\section{Closed form of the ideal lens diagram}

Two components A and B that mix ideally in the solid and in the liquid have a temperature--composition diagram in which a liquidus and a solidus enclose a lens. Both curves follow in closed form from the melting temperatures and enthalpies of fusion of the pure components.

\subsection{Premises and conventions}

The pressure $p$ is fixed. All extensive quantities refer to one mole of atoms, and $R$ is the gas constant. The superscripts $s$ and $l$ denote solid and liquid. The symbol $x$ without a component index is the mole fraction of B, so that $x_B=x$ and $x_A=1-x$. The derivation uses four premises.

\begin{enumerate}
\item The competing phases are one solid solution and one liquid solution, each defined for all compositions. The pure solids A and B have the crystal structure of the solid solution.
\item Both solutions are ideal. For $i=A,B$ and $\varphi=s,l$,
\begin{equation}
\mu_i^{\varphi}=\mu_i^{\varphi,0}(T)+RT\ln x_i^{\varphi},
\label{eq:ideal}
\end{equation}
where $\mu_i^{\varphi,0}$ is the chemical potential of pure $i$ in phase $\varphi$ at the same $T$ and $p$.
\item The enthalpy of fusion $\Delta H_i=H_i^{l,0}-H_i^{s,0}>0$ does not depend on temperature in the range considered. Pure solid and pure liquid $i$ coexist at the melting temperature $T_i$.
\item The labels are chosen such that $T_A<T_B$.
\end{enumerate}

\subsection{Gibbs energy of fusion of a pure component}

Let $\Delta G_i(T)=\mu_i^{l,0}-\mu_i^{s,0}$. The Gibbs--Helmholtz relation at constant pressure reads
\begin{equation}
\frac{d}{dT}\left(\frac{\Delta G_i}{T}\right)=-\frac{\Delta H_i}{T^2}.
\end{equation}
Coexistence at $T_i$ means $\Delta G_i(T_i)=0$. Integration from $T_i$ to $T$ with constant $\Delta H_i$ gives
\begin{equation}
\frac{\Delta G_i(T)}{T}=\Delta H_i\left(\frac1T-\frac1{T_i}\right).
\label{eq:dG}
\end{equation}
With the entropy of fusion $\Delta S_i=\Delta H_i/T_i$, the same result is $\Delta G_i=\Delta S_i\,(T_i-T)$. It is positive below the melting temperature, where the pure solid is stable, and negative above it.

\subsection{Distribution coefficients}

Let solid and liquid coexist, with both components present in each. If $dn_i$ moles of component $i$ pass from the liquid to the solid at fixed $T$ and $p$, the Gibbs energy changes by
\begin{equation}
dG=\sum_i\left(\mu_i^s-\mu_i^l\right)dn_i .
\end{equation}
The transfers $dn_A$ and $dn_B$ are independent and can have either sign. At a minimum of $G$ both brackets therefore vanish, so $\mu_i^s=\mu_i^l$. Inserting Eq.~\eqref{eq:ideal} yields
\begin{equation}
RT\ln\frac{x_i^s}{x_i^l}=\mu_i^{l,0}-\mu_i^{s,0}=\Delta G_i(T).
\end{equation}
With Eq.~\eqref{eq:dG}, the distribution coefficient $K_i=x_i^s/x_i^l$ becomes
\begin{equation}
K_i(T)=\exp\left[\frac{\Delta H_i}{R}\left(\frac1T-\frac1{T_i}\right)\right].
\label{eq:K}
\end{equation}
It depends on temperature and on properties of component $i$, but not on composition. Since $\Delta H_i>0$, $K_i$ falls as $T$ rises, and it passes through 1 at $T_i$. Hence
\begin{equation}
K_A<1<K_B\qquad\text{for}\qquad T_A<T<T_B .
\label{eq:order}
\end{equation}

\subsection{Liquidus and solidus}

Write $x_l$ and $x_s$ for the mole fractions of B in the coexisting liquid and solid. The definitions of $K_A$ and $K_B$ give
\begin{equation}
x_s=K_Bx_l,\qquad 1-x_s=K_A(1-x_l).
\label{eq:pair}
\end{equation}
Adding the two equations eliminates $x_s$:
\begin{equation}
K_A(1-x_l)+K_Bx_l=1 .
\label{eq:liqcond}
\end{equation}
This is linear in $x_l$. Its solution, together with Eq.~\eqref{eq:pair}, is
\begin{equation}
\boxed{\;x_l=\frac{1-K_A}{K_B-K_A},\qquad
x_s=K_Bx_l=\frac{K_B(1-K_A)}{K_B-K_A}\;}
\label{eq:lens}
\end{equation}
The complementary fractions are
\begin{equation}
1-x_l=\frac{K_B-1}{K_B-K_A},\qquad
1-x_s=\frac{K_A(K_B-1)}{K_B-K_A}.
\label{eq:compl}
\end{equation}
By the inequalities \eqref{eq:order}, all four fractions are positive for $T_A<T<T_B$, so both compositions lie between 0 and 1. Their difference is
\begin{equation}
x_s-x_l=(K_B-1)x_l=\frac{(K_B-1)(1-K_A)}{K_B-K_A}>0 .
\label{eq:width}
\end{equation}
The solid is thus richer than the liquid in B, the component with the higher melting temperature. At $T=T_A$, where $K_A=1$, both fractions are 0. At $T=T_B$, where $K_B=1$, both are 1. The two curves meet at the pure components.

Dividing the relations \eqref{eq:pair} by $K_B$ and $K_A$ and adding them gives the condition for the solidus alone:
\begin{equation}
\frac{1-x_s}{K_A}+\frac{x_s}{K_B}=1 .
\label{eq:solcond}
\end{equation}
Both curves rise with temperature. In Eq.~\eqref{eq:liqcond} a rise in $T$ lowers both coefficients; because $K_B>K_A$, $x_l$ must increase to restore the sum to 1. In Eq.~\eqref{eq:solcond} a rise in $T$ raises both reciprocals; because $1/K_B<1/K_A$, $x_s$ must also increase.

\subsection{Stability of the phases}

Equality of chemical potentials makes $G$ stationary. That the lens separates the stable states follows from an inequality. Let $y_A,y_B$ be non-negative with sum 1, and let $q_A,q_B$ be positive with sum $Q$. Since $\ln z\le z-1$, with equality at $z=1$ alone,
\begin{equation}
\sum_i y_i\ln\frac{y_i}{q_i/Q}
=-\sum_i y_i\ln\frac{q_i/Q}{y_i}
\ge-\sum_i\left(\frac{q_i}{Q}-y_i\right)=0
\end{equation}
for positive $y_i$, and by continuity also when one $y_i$ is zero. Therefore
\begin{equation}
\sum_i y_i\ln\frac{y_i}{q_i}\ge-\ln Q .
\label{eq:ineq}
\end{equation}

Let $g_\varphi(y)=\sum_i y_i\mu_i^\varphi(y)$ be the molar Gibbs energy of phase $\varphi$ at composition $y$. Take a liquid of composition $x$, with $0<x<1$, and define the straight line
\begin{equation}
L_x(y)=\sum_i y_i\,\mu_i^l(x),
\end{equation}
which satisfies $L_x(x)=g_l(x)$. For the liquid at another composition,
\begin{equation}
g_l(y)-L_x(y)=RT\sum_i y_i\ln\frac{y_i}{x_i}\ge0 .
\end{equation}
For the solid, $\mu_i^{s,0}-\mu_i^{l,0}=-RT\ln K_i$, and inequality \eqref{eq:ineq} with $q_i=K_ix_i$ gives
\begin{equation}
g_s(y)-L_x(y)=RT\sum_i y_i\ln\frac{y_i}{K_ix_i}
\ge-RT\ln\left[K_A(1-x)+K_Bx\right].
\label{eq:drive}
\end{equation}
If the square bracket does not exceed 1, neither Gibbs energy curve falls below the line. Any division of the mole into portions $n_k$ with compositions $y_k$ and mean composition $x$ then has a Gibbs energy of at least
\begin{equation}
\sum_k n_kL_x(y_k)=L_x(x)=g_l(x),
\end{equation}
and the homogeneous liquid is stable. For $T_A<T<T_B$ the bracket increases with $x$ and equals 1 at $x_l$, so the liquid is stable for $x\le x_l$. Exchanging the phases replaces $K_i$ by $1/K_i$. The homogeneous solid is then stable if
\begin{equation}
\frac{1-x}{K_A}+\frac{x}{K_B}\le1,
\end{equation}
which in the same temperature interval means $x\ge x_s$.

Between the curves, use the line $L$ built from the common chemical potentials of the coexisting phases. The inequality shows that $g_l$ touches $L$ at $x_l$ alone and $g_s$ touches it at $x_s$ alone, while both lie above it elsewhere. For $x_l<x<x_s$, a mixture of these two phases attains $L(x)$, and no homogeneous phase does. If $f$ is the molar fraction of the system that is solid, conservation of B requires $x=(1-f)x_l+fx_s$, hence
\begin{equation}
f=\frac{x-x_l}{x_s-x_l}.
\label{eq:lever}
\end{equation}

Above $T_B$ both $K_i$ are below 1, and the liquid criterion holds for all $x$. Below $T_A$ both are above 1, and the solid criterion holds for all $x$. The two-phase region is therefore confined to the lens.

\subsection{Slopes at the pure components}

Differentiating Eq.~\eqref{eq:K} at the melting temperature gives $dK_i/dT=-\Delta H_i/(RT_i^2)$. At $T_A$ the numerator $1-K_A$ in Eq.~\eqref{eq:lens} vanishes, so its derivative alone contributes:
\begin{equation}
\left.\frac{dx_l}{dT}\right|_{T_A}
=\frac{\Delta H_A}{RT_A^2\,[K_B(T_A)-1]},\qquad
\left.\frac{dx_s}{dT}\right|_{T_A}
=K_B(T_A)\left.\frac{dx_l}{dT}\right|_{T_A}.
\label{eq:slopeA}
\end{equation}
At $T_B$ the factor $K_B-1$ in Eq.~\eqref{eq:compl} vanishes, and in the same way
\begin{equation}
\left.\frac{dx_l}{dT}\right|_{T_B}
=\frac{\Delta H_B}{RT_B^2\,[1-K_A(T_B)]},\qquad
\left.\frac{dx_s}{dT}\right|_{T_B}
=K_A(T_B)\left.\frac{dx_l}{dT}\right|_{T_B}.
\label{eq:slopeB}
\end{equation}
The slopes of the two curves differ at each end, so the lens closes there at a finite angle.

\subsection{Width for equal entropies of fusion}

Now add the premise $\Delta S_A=\Delta S_B=\Delta S$. Then $\Delta H_i=T_i\Delta S$, and Eq.~\eqref{eq:K} becomes
\begin{equation}
\ln K_i=\frac{\Delta S\,(T_i-T)}{RT}.
\label{eq:equalS}
\end{equation}
Dividing the first relation in Eq.~\eqref{eq:pair} by the second and taking the logarithm gives
\begin{equation}
\ln\frac{x_s}{1-x_s}-\ln\frac{x_l}{1-x_l}
=\ln\frac{K_B}{K_A}=\delta,\qquad
\delta=\frac{\Delta S\,(T_B-T_A)}{RT}.
\label{eq:logit}
\end{equation}
Let $w=x_s-x_l$ be the width and $m=(x_s+x_l)/2$ the midpoint of the tie line. Substituting $x_s=m+w/2$ and $x_l=m-w/2$ gives
\begin{equation}
\delta=2\,\mathrm{artanh}\,\frac{w}{2m}
+2\,\mathrm{artanh}\,\frac{w}{2(1-m)} .
\label{eq:artanh}
\end{equation}
Both arguments lie between 0 and 1, because $x_l>0$ and $x_s<1$. There $\mathrm{artanh}\,z>z$, so
\begin{equation}
\delta>\frac wm+\frac w{1-m}=\frac{w}{m(1-m)},
\qquad\text{or}\qquad w<m(1-m)\,\delta .
\label{eq:bound}
\end{equation}
The series $\mathrm{artanh}\,z=z+z^3/3+\dots$ turns Eq.~\eqref{eq:artanh} into
\begin{equation}
\delta=\frac{w}{m(1-m)}
+\frac{1-3m(1-m)}{12\,[m(1-m)]^3}\,w^3+O(w^5),
\end{equation}
where $m^3+(1-m)^3=1-3m(1-m)$ was used. Inverting the series at fixed $m$ yields
\begin{equation}
w=m(1-m)\,\delta\left[1-\frac{1-3m(1-m)}{12}\,\delta^2+O(\delta^4)\right].
\label{eq:series}
\end{equation}

Close melting points mean $\delta\ll1$. To leading order, $m$ may be replaced by any composition $x$ on the tie line. Indeed, $|x-m|\le w/2$ and
\begin{equation}
|x(1-x)-m(1-m)|=|x-m|\,|1-x-m|\le\frac w2 ,
\end{equation}
which vanishes with $\delta$. The width is then
\begin{equation}
\boxed{\;|x_s-x_l|\simeq x(1-x)\,\frac{\Delta S\,|T_B-T_A|}{RT}\;}
\label{eq:result}
\end{equation}
The absolute values make the formula independent of which component has the higher melting temperature, since exchanging the labels replaces $x$ by $1-x$.

\subsection{Opening in temperature}

The vertical opening of the lens at fixed composition follows from the same premises. Let a bar denote the average with weights $1-x$ and $x$, so that $\bar T=(1-x)T_A+xT_B$, and let $\theta_i=\ln K_i$. Equation~\eqref{eq:equalS} gives $\bar\theta=\Delta S(\bar T-T)/(RT)$. The liquidus temperature $T_l$ and the solidus temperature $T_s$ at composition $x$ satisfy
\begin{equation}
\overline{e^{\theta}}=1\quad(T=T_l),\qquad
\overline{e^{-\theta}}=1\quad(T=T_s),
\end{equation}
which restate Eqs.~\eqref{eq:liqcond} and \eqref{eq:solcond}. Since $e^z\ge1+z$, the first condition requires $\bar\theta\le0$ and the second $\bar\theta\ge0$. Hence $T_s\le\bar T\le T_l$: the straight line joining the melting points runs inside the lens.

Let $T_B-T_A$ tend to zero at fixed $\Delta S$ and $x$. Both $\theta_i$ are then of order $\delta$, and expansion of the exponentials gives $\bar\theta=\mp\overline{\theta^2}/2+O(\delta^3)$, with the upper sign for the liquidus. Thus $\bar\theta$ is of order $\delta^2$. Because $\theta_B-\theta_A=\delta$,
\begin{equation}
\overline{\theta^2}=x(1-x)\delta^2+\bar\theta^{\,2}
=x(1-x)\delta^2+O(\delta^4).
\end{equation}
Solving $\bar\theta=\Delta S(\bar T-T)/(RT)$ for $T$ places the liquidus above $\bar T$ and the solidus below it by the same leading amount:
\begin{equation}
T_l-\bar T\simeq\bar T-T_s\simeq
x(1-x)\,\frac{\Delta S\,(T_B-T_A)^2}{2R\bar T}.
\label{eq:vertical}
\end{equation}
The horizontal width is of first order in the difference of melting temperatures, and the vertical opening is of second order.

\subsection{Numerical illustration: a model Cu--Ni system}

Consider a model Cu--Ni system with A = Cu and B = Ni, to which all premises above are applied. Its parameters are assumed: melting temperatures $T_A=1350$~K and $T_B=1700$~K, and a common entropy of fusion $\Delta S=10$~J/(mol\,K). The enthalpies of fusion of the model are then $\Delta H_A=13.5$~kJ/mol and $\Delta H_B=17.0$~kJ/mol.

At $T=1500$~K, Eq.~\eqref{eq:K} gives
\begin{equation}
K_A=0.8867,\qquad K_B=1.174.
\end{equation}
Equation~\eqref{eq:lens} then yields the Ni fractions of the coexisting phases,
\begin{equation}
x_l=0.3945,\qquad x_s=0.4631,
\end{equation}
and the width $w=0.06862$. An alloy with overall Ni fraction $x=0.43$ lies between these compositions. By Eq.~\eqref{eq:lever}, a fraction $f=0.517$ of its atoms is in the solid.

Solving the liquidus condition \eqref{eq:liqcond} and the solidus condition \eqref{eq:solcond} for $T$ at each composition gives the lens of the model system, plotted for $T_A=1350$~K, $T_B=1700$~K and $\Delta S=10$~J/(mol\,K). The two curves meet at the pure components, and the horizontal line at $1500$~K crosses the liquidus at $x_l$ and the solidus at $x_s$.

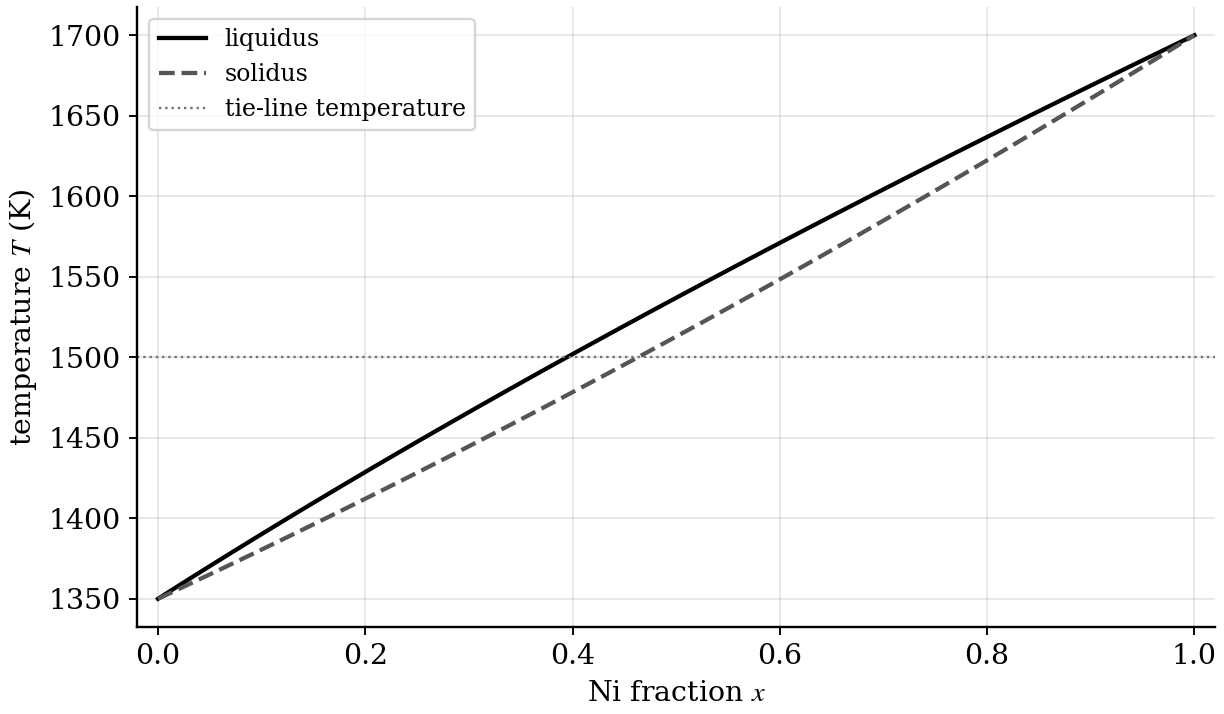

For the approximate width, $\delta=0.2806$ and $m=0.4288$. Equation~\eqref{eq:result}, evaluated at $x=m$, gives 0.06874. This exceeds the width from the closed form by 0.17 percent, with the sign required by the bound \eqref{eq:bound}. Including the correction in Eq.~\eqref{eq:series} gives 0.06862.